# Choosing a polishing pad for the wafer edge

In chemical mechanical polishing, a wafer is pressed face down on a soft pad, and a retaining ring around it presses on the same pad. Where the pad springs up in the gap between them, the wafer edge must push it down again. That extra load wears the edge faster than the rest of the wafer. The ring can take over part of the work, but if it presses too hard, the pad drops away from the edge altogether. The design target here is therefore a small edge force that stays above zero, between 0 and 1.5 N per metre of edge.

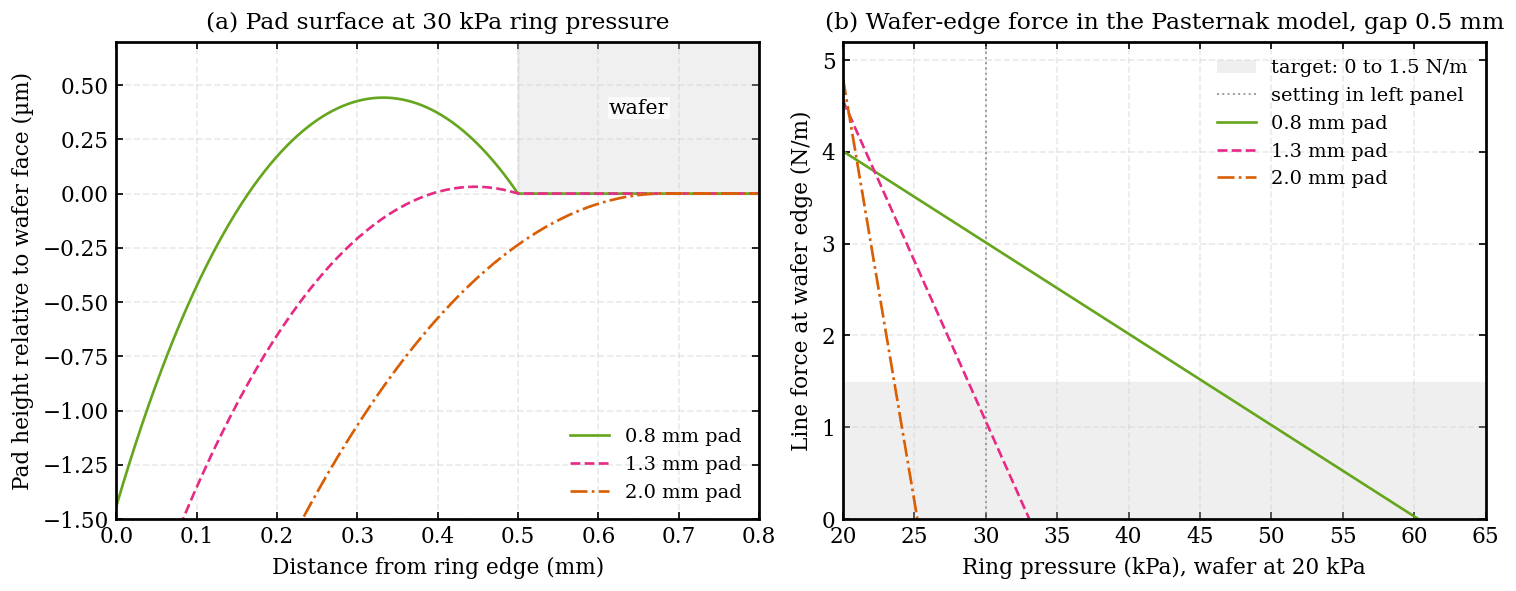

**If the ring pressure is fixed at 30 kPa**, follow the dotted line in panel (b) down to the grey band. Only one pad thickness meets the target there. Panel (a) shows what that choice means: the surface of this pad reaches the wafer corner at 0.5 mm almost level. One of the other pads arrives at a steep slope, and the corner has to bend it flat. The other passes below the corner and first touches the wafer further in.

**If the ring pressure can be chosen but tends to drift**, the slopes in panel (b) matter more. The 0.8 mm pad enters the band near 45 kPa and leaves it near 60 kPa. Set midway, it tolerates a drift of about 7 kPa either way. For the 2.0 mm pad the entire window is less than 2 kPa wide. The price of the thin pad's tolerance is a much more heavily loaded ring.

Thickness has this leverage because it sets the distance over which the pad surface recovers beside an edge. In this model, with a Poisson ratio of 0.2, that distance is $\lambda = 0.354\,H$ for a pad of thickness $H$. The edge force vanishes when the ring pressure reaches $\cosh(g/\lambda)$ times the wafer pressure, where $g$ is the gap. A thinner pad raises $g/\lambda$, and the hyperbolic cosine amplifies the change.

The curves come from a Pasternak model, in which the pad moves only vertically. A fully elastic calculation for a 1.3 mm pad and a 0.8 mm gap found the ring's effect on the edge force to be about ten times weaker. The pressures above, and the thickness picked at 30 kPa, are thus choices within the model. For a real machine, $\lambda$ must first be measured or computed for the actual pad, including its surface roughness.

One material choice is simpler. Replacing the pad by a softer one of equal thickness and Poisson ratio would stretch the heights in panel (a) but leave panel (b) unchanged. Between smooth, rigid faces at given pressures, a linear elastic pad of half the stiffness deforms twice as much everywhere and exerts the same forces. To change the edge force, change the thickness, the gap or the ring pressure before looking for a softer polymer.